# Elastic constants of Cu from strained films on Ni(001) and Ni(111)

## Readings and premises

I have two single-crystal Cu films, one on a Ni(001) plate and one on a Ni(111) plate, each with the orientation of its plate. I want the three cubic elastic constants of the film material, and from them the strain energy for a third orientation. The readings below are made up for this exercise and rounded as data are.

| Reading at room temperature | Film 1, (001) | Film 2, (111) |
|---|---|---|
| in-plane compression $-f$ (%) | 0.798 | 0.603 |
| out-of-plane strain $e$ (%) | 1.154 | 0.434 |
| convex curvature $-\kappa$ (1/m) | 0.0265 | 0.0253 |
| film thickness $t$ (nm) | 40.0 | 42.0 |
| plate thickness $h$ (mm) | 0.200 | 0.200 |

The standard errors, also made up, are 0.005 % for $f$, 0.003 % for $e$, 0.0002 1/m for $\kappa$, 0.4 nm for $t$ and 0.001 mm for $h$. I take all readings as independent.

Conventions: strains are relative to unstrained Cu, tension is positive, and $\kappa>0$ means that the film side is concave. Premises: linear elasticity, uniform film strain, equal in all in-plane directions, a traction-free surface, no surface stress, $t\ll h$, and plates that were flat before growth. The elastic constants of Ni and the reference lattice parameter of Cu carry no error here.

## Strain energy for any orientation

Let $\mathbf n$ be the unit film normal, with components along the cube axes. Repeated indices are summed. A strain whose in-plane part is $f$ in every direction has the form

$$\varepsilon_{ij}=f\delta_{ij}+\tfrac12(a_in_j+a_jn_i),$$

with a vector $\mathbf a$ still to be found. I write $K=C_{11}+2C_{12}$, which is three times the bulk modulus. Cubic symmetry gives $C_{ijkl}\delta_{kl}=K\delta_{ij}$, so the traction on the surface is

$$\sigma_{ij}n_j=fKn_i+G_{ik}a_k,\qquad G_{ik}=C_{ijkl}n_jn_l .$$

Setting it to zero yields $\mathbf a=-fK\,G^{-1}\mathbf n$. In the energy density $U=\tfrac12\sigma_{ij}\varepsilon_{ij}$ the terms with $\mathbf a$ multiply the vanishing traction. What remains is $U=\tfrac12 f\sigma_{ii}$, with $\sigma_{ii}=K(3f+\mathbf a\cdot\mathbf n)$. Hence

$$U=Mf^2,\qquad M(\mathbf n)=\frac K2\left[3-K\,\mathbf n\cdot G^{-1}\mathbf n\right].$$

The matrix has diagonal elements $C_{44}+(C_{11}-C_{44})n_i^2$ and off-diagonal elements $(C_{12}+C_{44})n_in_k$, without summation. For (001) and (111), $\mathbf n$ is an eigenvector of $G$, with eigenvalues $C_{11}$ and $(K+4C_{44})/3$. Therefore

$$M(001)=\frac{K(C_{11}-C_{12})}{C_{11}},\qquad M(111)=\frac{6C_{44}K}{K+4C_{44}} .$$

For these two faces $\mathbf a$ is parallel to $\mathbf n$, and the in-plane stress $\sigma$ is the same in all directions. Then $\sigma_{ii}=2\sigma$, so $U=\sigma f$ and $\sigma=Mf$.

## From curvature to stress

In the plate, a slice at height $z$ above the mid-plane has in-plane strain $\varepsilon_0-\kappa z$ and stress $M_s(\varepsilon_0-\kappa z)$, where $M_s$ is $M$ of Ni for the plate's orientation. The film carries the force $\sigma t$ per width at $z=h/2$. Balance of moments about the mid-plane reads

$$\sigma t\,\frac h2=\frac{M_s\kappa h^3}{12},\qquad\text{so}\qquad \sigma=\frac{M_sh^2\kappa}{6t}.$$

For Ni I use the room-temperature values compiled by Blaschke: $C_{11}$ = 248.1 GPa, $C_{12}$ = 154.9 GPa and $C_{44}$ = 124.2 GPa. They give $M_s$ = 210 GPa for the (001) plate and 394 GPa for the (111) plate. The film stresses are −0.926 GPa on (001) and −1.58 GPa on (111).

## Inversion

I split the strain of each film into two combinations,

$$D=2f+e,\qquad S=f-e .$$

$D$ is the volume strain. The rest of the strain is $-S(n_in_j-\delta_{ij}/3)$. For both faces, the cubic stiffness multiplies this traceless part by a single number $2\mu$:

- film 1: $2\mu_1=C_{11}-C_{12}$
- film 2: $2\mu_2=2C_{44}$

The stress is therefore

$$\sigma_{ij}=\frac{KD}{3}\delta_{ij}-2\mu S\left(n_in_j-\frac{\delta_{ij}}3\right).$$

Its normal component vanishes, which requires $KD=4\mu S$. Its in-plane component then becomes $\sigma=KD/2=2\mu S$. So each film yields two constants:

$$K=\frac{2\sigma}{D},\qquad \mu=\frac{\sigma}{2S}.$$

| Inferred | Film 1 | Film 2 |
|---|---|---|
| $K$ (GPa) | 419 | 410 |
| $\mu$ (GPa) | 23.7 | 76.3 |

I have four numbers for three unknowns. The spare one is a test, because both films must give the same $K$ within the errors.

## How the errors carry through

Let $s$ be the relative standard error of $\sigma$. From the formula for the stress,

$$s^2=\left(\frac{u_\kappa}{\kappa}\right)^2+\left(\frac{u_t}{t}\right)^2+\left(\frac{2u_h}{h}\right)^2 .$$

It is 1.6 % for film 1 and 1.6 % for film 2. Next I differentiate the logarithms of the inversion formulas:

$$\frac{\delta K}{K}=\frac{\delta\sigma}{\sigma}-\frac{2\delta f+\delta e}{D},\qquad
\frac{\delta\mu}{\mu}=\frac{\delta\sigma}{\sigma}-\frac{\delta f-\delta e}{S}.$$

Independent readings then give

$$\frac{u_K^2}{K^2}=s^2+\frac{4u_f^2+u_e^2}{D^2},\qquad
\frac{u_\mu^2}{\mu^2}=s^2+\frac{u_f^2+u_e^2}{S^2}.$$

The two strains have opposite signs, so they partly cancel in $D$ and add up in $S$. The ratio $S/D$ is 4.4 for film 1 and 1.3 for film 2. Strain errors thus weigh more on $K$ than on $\mu$ in both films. The relative errors of $K$ are 2.9 % and 2.1 %; those of $\mu$ are 1.6 % and 1.7 %.

The two values of $K$ differ by 8.7 GPa, less than the standard error of their difference, 15 GPa. I combine them as $\bar K=w_1K_1+w_2K_2$, with $w_1+w_2=1$ and weights proportional to $1/u_{K_j}^2$. For independent values this choice minimises the variance of the mean. I hold the weights fixed from here on and get $\bar K$ = 413 GPa with a standard error of 7.0 GPa.

$\bar K$ and $\mu_j$ share readings, so their errors are correlated. Multiplying the two linear error formulas and averaging gives the covariance

$$c_j=w_jK_j\mu_j\left[s_j^2+\frac{2u_f^2-u_e^2}{D_jS_j}\right].$$

The constants $\mu_1$ and $\mu_2$ come from different films and have no covariance. For any quantity $Q(\bar K,\mu_1,\mu_2)$ with derivatives $g_K,g_1,g_2$, to first order,

$$u_Q^2=g_K^2u_{\bar K}^2+\sum_{j=1}^2\left(g_j^2u_{\mu_j}^2+2g_Kg_jc_j\right).$$

## The constants

Solving the definitions of $K$ and $\mu_1$ for the usual constants gives

$$C_{11}=\frac{\bar K+4\mu_1}{3},\qquad C_{12}=\frac{\bar K-2\mu_1}{3},\qquad C_{44}=\mu_2 .$$

The derivatives $(g_K,g_1)$ are $(1/3,4/3)$ for $C_{11}$ and $(1/3,-2/3)$ for $C_{12}$. I now place the results beside the room-temperature values for Cu compiled by Blaschke.

| Constant | Inferred (GPa) | Standard error (GPa) | Compiled (GPa) |
|---|---|---|---|
| $C_{11}$ | 169.3 | 2.6 | 168.3 |
| $C_{12}$ | 121.9 | 2.2 | 121.2 |
| $C_{44}$ | 76.3 | 1.3 | 75.7 |

Each compiled value lies within one standard error of the inferred one. The difference $C_{11}-C_{12}=2\mu_1$ has an error of 0.77 GPa, smaller than that of either constant, because the error of $\bar K$ cancels in it.

## (111) versus (001)

In terms of $K$ and $\mu$, both faces obey $M=6\mu K/(K+4\mu)$. At equal strain the energy ratio is

$$R=\frac{M(111)}{M(001)}=\frac{\mu_2(\bar K+4\mu_1)}{\mu_1(\bar K+4\mu_2)} .$$

Its derivatives are

$$g_K=\frac{4R}{\bar K}\left[\frac{\mu_2}{\bar K+4\mu_2}-\frac{\mu_1}{\bar K+4\mu_1}\right],$$

$$g_1=-\frac{R\bar K}{\mu_1(\bar K+4\mu_1)},\qquad g_2=\frac{R\bar K}{\mu_2(\bar K+4\mu_2)} .$$

I find $R$ = 2.28 with a standard error of 0.039. The compiled constants give 2.27, within that error. The uniform strain energy per area, $\sigma ft$, is 0.295 J/m² in film 1 and 0.401 J/m² in film 2. The (111) film stores more although its in-plane compression is smaller.

## Prediction for (112)

Now I take $\mathbf n=(1,1,2)/\sqrt6$ and put the inferred constants into $G$. The general formula gives $M(112)$ = 207 GPa, between the values for the other two faces.

The general formula for $M(\mathbf n)$ is plotted here as the film normal tilts from [001] towards [110], with the inferred constants held at $C_{11}$ = 169.3 GPa, $C_{12}$ = 121.9 GPa and $C_{44}$ = 76.3 GPa. Along this path $M$ rises from its lowest value at (001) through (112) to a maximum at (111), then falls towards (110).

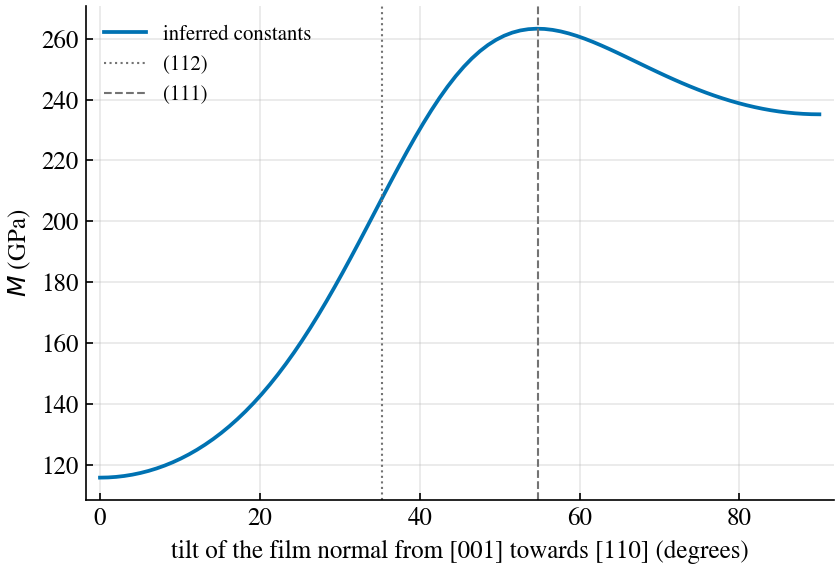

For its error I need the derivatives of $M$. With $E_{ij}=\varepsilon_{ij}/f$, the cubic energy density divided by $f^2$ is $g_K\bar K+g_1\mu_1+g_2\mu_2$, where

$$g_K=\frac{(\mathrm{tr}\,E)^2}{6},\qquad g_1=\sum_iE_{ii}^2-\frac{(\mathrm{tr}\,E)^2}{3},\qquad g_2=2\sum_{i<j}E_{ij}^2 .$$

These coefficients are also the derivatives of $M$. The reason is that $\partial U/\partial a_i=\sigma_{ij}n_j=0$, so a change of $\mathbf a$ caused by a change of the constants does not alter $U$ to first order. The error formula then gives a standard error of 2.7 GPa.

Here $\mathbf a$ is not parallel to $\mathbf n$. The displacement $u_i=fx_i+a_i\,\mathbf n\cdot\mathbf x$ produces the assumed strain. With $\mathbf m=(1,1,-1)/\sqrt3$, which lies in the film plane, it contains a shear $\gamma=\mathbf a\cdot\mathbf m$, and

$$\frac{\gamma}{f}=-\bar K\,\mathbf m\cdot G^{-1}\mathbf n .$$

The inferred constants make this ratio 1.20. For a compressed film $\gamma$ is therefore negative: points higher in the film are displaced towards $-\mathbf m$ by $|\gamma|$ per unit height, in addition to the uniform contraction. The (112) film thus carries a shear distortion that the (001) and (111) films lack.